Adjoint sensitivity of an IR drop to all conductances of a supply grid

Conventions. All networks are linear and in a DC steady state. Vectors are real columns, and ᵀ denotes the transpose. The nodes of unknown potential are numbered 1 to n, and node 0 is the reference. The symbol eₚ is the p-th unit vector, and e₀ is the zero vector. In formulas that refer to node 0, the vectors x and z are given the components x₀ = z₀ = 0. There are m conductances. Conductance gₖ joins two nodes i and j and has the incidence vector aₖ = eᵢ − eⱼ, so that aₖᵀx = xᵢ − xⱼ. The sign Σ means a sum over k from 1 to m. A derivative with respect to gₖ is taken with all other element values fixed.

Problem 1. Nodal equations for the drops

A supply grid consists of wire segments with conductances gₖ > 0. Its pads are held at the voltage V_DD and together form node 0. Every node is connected to node 0 by a path of segments. Node p has the voltage vₚ and delivers a fixed load current bₚ to an ideal ground. Its IR drop is xₚ = V_DD − vₚ. Find the equations for x and show that they have a unique solution.

Solution. By Ohm's law the current in segment k, counted from node j to node i, is

Iₖ = gₖ(vⱼ − vᵢ) = gₖ(xᵢ − xⱼ) = gₖaₖᵀx.

This current enters node i and leaves node j, in agreement with the entries +1 and −1 of aₖ. Kirchhoff's current law requires the net wire current into each node to equal its load, so Σ Iₖaₖ = b. Inserting Iₖ gives

Ax = b, with A = Σ gₖaₖaₖᵀ.   (1)

A segment between two unknown nodes adds gₖ to the entries (i, i) and (j, j) and subtracts gₖ from (i, j) and (j, i). A segment from node i to a pad adds gₖ to (i, i). The right side b contains no conductance.

Each term of A is symmetric. For any vector u, with u₀ = 0,

uᵀAu = Σ gₖ(aₖᵀu)² ≥ 0.   (2)

Equality requires equal values of u at the two ends of every segment. Since every node has a path to node 0, it requires u = 0. Hence A is positive definite and invertible, and x is unique.

Problem 2. The adjoint formula

Let Ax = b with A = A₀ + Σ gₖaₖaₖᵀ. The matrix A₀ describes further linear elements, such as controlled sources, and need not be symmetric. Let A be invertible, and let A₀, b and a given vector c be independent of the gₖ. The output is y = cᵀx.

(a) Find an equation for ∂x/∂gₖ.
(b) Express all m derivatives ∂y/∂gₖ through x and one further vector.
(c) Treat a segment leading to a pad when the grid of Problem 1 is written in voltages instead of drops.

Solution. (a) By Cramer's rule the components of x are rational functions of the conductances with the denominator det A ≠ 0, so they are differentiable. With ∂A/∂gₖ = aₖaₖᵀ, the product rule applied to Ax = b gives

A ∂x/∂gₖ = −aₖ(aₖᵀx).   (3)

The right side depends on k. Using (3) directly therefore takes one solve for each conductance.

(b) The quantity wanted is cᵀ ∂x/∂gₖ. Define the adjoint vector z by

Aᵀz = c.   (4)

This equation does not contain k. Its transpose is cᵀ = zᵀA, and with (3)

∂y/∂gₖ = zᵀA ∂x/∂gₖ = −(zᵀaₖ)(aₖᵀx).

Written in node values, this is

∂y/∂gₖ = −(zᵢ − zⱼ)(xᵢ − xⱼ).   (5)

Exchanging i and j reverses both factors, so the orientation chosen for the conductance has no effect. For a conductance from node i to node 0, equation (5) becomes ∂y/∂gₖ = −zᵢxᵢ. The same x and z serve for every k: one additional solve yields all m sensitivities.

(c) Substitute xₚ = V_DD − vₚ in (1). The result is Av = b′, where b′ equals −b plus a term V_DD gₖeᵢ for each segment that joins a node i to a pad. For such a segment b′ depends on gₖ, and differentiation gives

A ∂v/∂gₖ = V_DD eᵢ − vᵢeᵢ.

Multiplication by zᵀ yields ∂(cᵀv)/∂gₖ = −zᵢ(vᵢ − V_DD). Thus (5) keeps its form in voltages if the pad is assigned its actual voltage V_DD and the adjoint value 0. The derivative equals +zᵢxᵢ, opposite in sign to that of the drop.

Problem 3. The cost of the additional solve

The system Ax = b has been solved through the factorisation PA = LU, where P is a permutation matrix, L is lower triangular with unit diagonal and U is upper triangular. Show that z needs no new factorisation, and compare the work of (3) with that of (4) and (5).

Solution. A permutation matrix obeys P⁻¹ = Pᵀ. Therefore A = PᵀLU and Aᵀ = UᵀLᵀP, and (4) splits into three steps:

Uᵀu = c, then Lᵀu′ = u, then z = Pᵀu′.

Since Uᵀ is lower triangular and Lᵀ is upper triangular, these are a forward substitution, a back substitution and a reordering.

Let N be the number of nonzero entries in U plus the number below the diagonal of L. A pair of substitutions uses each off-diagonal entry in one multiplication and each diagonal entry of U in one division. It takes N such operations, with or without transposition.

The direct route takes m + 1 pairs of substitutions, one for x and m for (3), and so (m + 1)N operations in the substitutions. The adjoint route takes 2N operations for x and z, followed by one multiplication per conductance in (5), or 2N + m in total. Each further output has its own c and adds one adjoint solve.

Problem 4. A circuit in which the transpose matters

In this problem x₁ and x₂ are node voltages against ground, which is node 0. Conductance g₁ joins node 1 to ground, g₂ joins node 2 to ground, and g₃ joins the two nodes. A current J is injected into node 1. A controlled source draws the current γx₁ from node 2 to ground. Take g₁, g₂, g₃, γ and J positive and y = x₂. Find ∂y/∂g₃ from (5) and check it by differentiation.

Solution. The nodal equations are

(g₁ + g₃)x₁ − g₃x₂ = J,
(γ − g₃)x₁ + (g₂ + g₃)x₂ = 0.

Their determinant is D = g₁g₂ + g₁g₃ + g₂g₃ + γg₃ > 0, and their solution is

x₁ = J(g₂ + g₃)/D, x₂ = J(g₃ − γ)/D.

With c = e₂ the adjoint equations are

(g₁ + g₃)z₁ + (γ − g₃)z₂ = 0,
−g₃z₁ + (g₂ + g₃)z₂ = 1,

so z₁ = (g₃ − γ)/D and z₂ = (g₁ + g₃)/D. The differences across g₃ are x₁ − x₂ = J(g₂ + γ)/D and z₁ − z₂ = −(g₁ + γ)/D. Equation (5) gives

∂y/∂g₃ = J(g₁ + γ)(g₂ + γ)/D².

For the check, ∂D/∂g₃ = g₁ + g₂ + γ, and the quotient rule gives

∂x₂/∂g₃ = J[D − (g₃ − γ)(g₁ + g₂ + γ)]/D² = J[g₁g₂ + γ(g₁ + g₂) + γ²]/D².

The last bracket factors into (g₁ + γ)(g₂ + γ), so the two results agree.

Solving Az = c in place of (4) would give the difference z₁ − z₂ = −g₁/D and the value Jg₁(g₂ + γ)/D². This is too small by the factor g₁/(g₁ + γ).

Problem 5. Meaning, sum rule and sign

Return to the supply grid of Problem 1, and let the output be the drop at node t, so that c = eₜ and y = xₜ. Define the scaled sensitivity sₖ = gₖ ∂y/∂gₖ, which is a voltage.

(a) Interpret z and express sₖ through currents.
(b) Relate sₖ to the width of the segment.
(c) Evaluate Σ sₖ.
(d) Decide whether widening a segment can increase the drop.

Solution. (a) Here Aᵀ = A, so (4) reads Az = eₜ. Comparison with (1) shows that z is the pattern of drops per unit test current drawn at node t, with all loads removed. Its components are resistances. Furthermore

y = eₜᵀx = zᵀAx = zᵀb,   (6)

so zₚ is also the drop at node t per unit load at node p.

The number hₖ = gₖ(zᵢ − zⱼ) is the fraction of the test current that flows in segment k, counted from j to i like Iₖ. With the resistance Rₖ = 1/gₖ, equation (5) becomes

sₖ = −RₖIₖhₖ.   (7)

Since dgₖ/dRₖ = −gₖ², an equivalent statement is ∂y/∂Rₖ = Iₖhₖ.

(b) A uniform strip of length ℓₖ, width wₖ and width-independent sheet resistance Rₛ has gₖ = wₖ/(Rₛℓₖ). At fixed length gₖ is proportional to wₖ, so wₖ ∂y/∂wₖ = sₖ. Relative changes εₖ = Δwₖ/wₖ of the widths therefore give, to first order,

Δy ≈ Σ εₖsₖ.   (8)

(c) By (5), (1) and (6),

Σ sₖ = −zᵀ(Σ gₖaₖaₖᵀ)x = −zᵀAx = −y.   (9)

Euler's theorem on homogeneous functions gives the same result: multiplying every conductance by a common factor divides y by that factor, so y is homogeneous of degree −1.

(d) By (7), sₖ is positive when the load current and the test current pass through the segment in opposite directions. If node t carries a positive load and all other loads are zero, then x = bₜz and sₖ = −gₖbₜ(zᵢ − zⱼ)² ≤ 0 for every segment.

With a second load the sign can change. Let g₁ and g₂ join nodes 1 and 2 to the pads, let g₃ join the two nodes, and take t = 1. With D₀ = g₁g₂ + g₁g₃ + g₂g₃,

x₁ = [(g₂ + g₃)b₁ + g₃b₂]/D₀, x₂ = [g₃b₁ + (g₁ + g₃)b₂]/D₀.

Setting b₁ = 1 and b₂ = 0 in these expressions gives z. Hence x₁ − x₂ = (g₂b₁ − g₁b₂)/D₀ and z₁ − z₂ = g₂/D₀, and

∂y/∂g₃ = g₂(g₁b₂ − g₂b₁)/D₀².

This is positive for b₂/g₂ > b₁/g₁. Node 2 then draws part of its load through node 1, and a wider link increases the drop at node 1.

Problem 6. A finite change of one segment

In the supply grid, one conductance is changed from gₖ to (1 + ε)gₖ, with ε > −1. Find the change of y without expanding in ε, and bound the error of the estimate εsₖ.

Solution. The new conductance is positive, so by Problem 1 the new drops x′ are unique. They obey (A + εgₖaₖaₖᵀ)x′ = b. Subtracting Ax = b leaves

A(x′ − x) = −εgₖaₖ(aₖᵀx′).   (10)

Define the pure number ρₖ = gₖaₖᵀA⁻¹aₖ. To bound it, put u = A⁻¹aₖ and r = aₖᵀu = uᵀAu. Since u ≠ 0, r is positive. Keeping the k-th term of the sum (2) gives r ≥ gₖr². With ρₖ = gₖr it follows that

0 < ρₖ ≤ 1,

and so 1 + ερₖ > 0 for every ε > −1.

Multiplying (10) by aₖᵀA⁻¹ gives aₖᵀx′ − aₖᵀx = −ερₖaₖᵀx′, that is, aₖᵀx′ = aₖᵀx/(1 + ερₖ). Multiplying (10) by zᵀ gives Δy = −εgₖ(zᵀaₖ)(aₖᵀx′). Together these yield

Δy = εsₖ/(1 + ερₖ).   (11)

For sₖ ≠ 0, the estimate εsₖ thus has the correct sign for every allowed ε ≠ 0. Its error is εsₖ − Δy = ερₖΔy, whose magnitude is at most |ε||Δy|. For a widening, ε > 0, the change lies between εsₖ/(1 + ε) and εsₖ. These bounds follow from x and z, while the value of ρₖ takes one more solve, with aₖ as the right side.

Problem 7. One node of a supply grid against all wire segments

A model grid has 16 nodes in four rows of four. They are numbered row by row: 1 to 4, 5 to 8, 9 to 12 and 13 to 16. Neighbours in a row or in a column are joined by a segment, which gives 24 mesh segments. Four feed segments join the pads to the corner nodes 1, 4, 13 and 16, so m = 28. A segment is named by its end nodes.

All segments have an assumed length of 40 µm, an assumed width of 1 µm and an assumed sheet resistance of 0.05 Ω per square. Every node carries an assumed load of 2 mA, and node 12 carries an assumed additional load of 16 mA. The output is the drop at node 6.

(a) Find x and z.
(b) Find all 28 scaled sensitivities and check the sum rule.
(c) Identify the segment whose widening lowers y fastest and the one whose widening raises it fastest.

Solution. (a) Each segment has the resistance R₀ = Rₛℓ/w = 2 Ω. By (1), A = M/R₀. The diagonal entries of M count the segments that meet at a node: 4 at the inner nodes 6, 7, 10 and 11, and 3 at the other nodes, the feeds included. An off-diagonal entry is −1 for neighbours and 0 otherwise.

The first solve, Mx = R₀b, gives the drops in mV:

Nodes 1 to 4: 21.33, 30.26, 31.67, 24.30
Nodes 5 to 8: 29.74, 33.78, 36.44, 37.22
Nodes 9 to 12: 30.11, 34.67, 39.11, 46.93
Nodes 13 to 16: 21.93, 31.67, 34.41, 28.44

The output is y = 33.78 mV. The second solve, Mz = R₀e₆, gives the adjoint values in Ω:

Nodes 1 to 4: 0.630, 0.944, 0.778, 0.481
Nodes 5 to 8: 0.944, 1.426, 0.907, 0.667
Nodes 9 to 12: 0.778, 0.907, 0.759, 0.611
Nodes 13 to 16: 0.481, 0.667, 0.611, 0.407

The four feed currents xₚ/R₀ add up to the total load of 48 mA, and the four fractions zₚ/R₀ add up to 1. The product zᵀb is 33.78 mV, equal to y as (6) requires.

(b) By (5), sₖ = −(zᵢ − zⱼ)(xᵢ − xⱼ)/R₀. No further solve is needed. The values below are in mV.

Feeds:
0–1: -6.716; 0–4: -5.849; 0–13: -5.278; 0–16: -5.794

Segments along the rows:
1–2: -1.405; 2–3: 0.117; 3–4: -1.092
5–6: -0.972; 6–7: 0.691; 7–8: 0.094
9–10: -0.295; 10–11: 0.329; 11–12: 0.579
13–14: -0.902; 14–15: 0.076; 15–16: -0.607

Segments along the columns:
1–5: -1.323; 5–9: 0.031; 9–13: -1.213
2–6: -0.847; 6–10: 0.230; 10–14: -0.361
3–7: -0.310; 7–11: 0.198; 11–15: -0.348
4–8: -1.197; 8–12: 0.270; 12–16: -1.882

The feeds sum to -23.64 mV, the row segments to -3.39 mV and the column segments to -6.75 mV. The total is -33.78 mV = −y, in agreement with (9). The list took 2 solves, where the direct route (3) takes 29.

(c) The most negative value belongs to feed 0–1. Of the four feeds it carries the smallest load current, 10.7 mA, but the largest fraction of the test current, 0.315. Feed 0–16 carries the largest load current, 14.2 mA, with the fraction 0.204. By (7) the product of the two factors decides, so ranking the feeds by load current would select the wrong one.

Ten mesh segments have positive sensitivities, and the largest belongs to 6–7. Counted from node 6 to node 7, its load current is 1.33 mA and its test fraction is −0.259. The two flow in opposite directions, and (7) gives s = 0.691 mV.

Problem 8. Changing the widths

For the model grid of Problem 7:

(a) Find the change of y when the width of feed 0–1 is doubled.
(b) One segment is widened by the fraction ε = 0.2 and another is narrowed by the same fraction. Choose the pair that lowers y most to first order, and compare the estimate with a solution of the modified grid.

Solution. (a) With ε = 1, the bounds of Problem 6 place Δy between -6.72 mV and -3.36 mV. For this feed aₖ = e₁, and one more solve gives ρ = (M⁻¹)₁₁ = 0.593. Equation (11) yields Δy = s/(1 + ρ) = -4.22 mV, so the drop becomes 29.56 mV. Solving (1) with the doubled conductance gives the same value, 29.56 mV.

The exact change Δy bends away from the straight line εs as feed 0–1 is widened, so each further increase of width gains less. The figure shows (11) against the relative width change ε of this feed, with s = -6.72 mV, ρ = 0.593 and all other widths and all loads fixed. The exact curve stays between the estimate εs and the bound εs/(1 + ε), which need only x and z, and all three have the same slope at ε = 0.

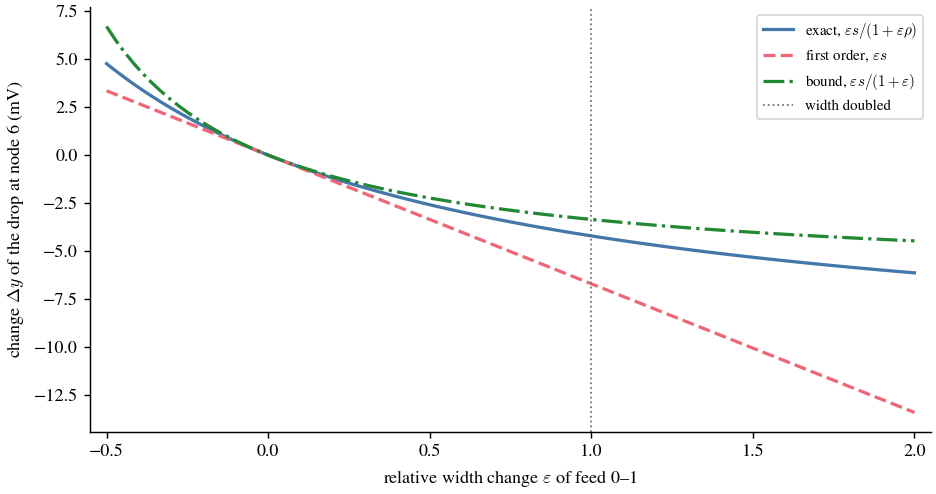

(b) The segments have equal lengths and widths, so the exchange conserves the metal area. By (8), Δy is to first order ε times the difference between the sensitivity of the widened segment and that of the narrowed one. This is most negative when feed 0–1 is widened and segment 6–7 is narrowed:

Δy ≈ 0.2 × (-6.716 mV − 0.691 mV) = -1.48 mV.

Solving (1) with both conductances changed gives Δy = -1.37 mV. The pair selected from the two vectors x and z thus lowers the drop at node 6 of the model from 33.78 mV to 32.41 mV at unchanged metal area.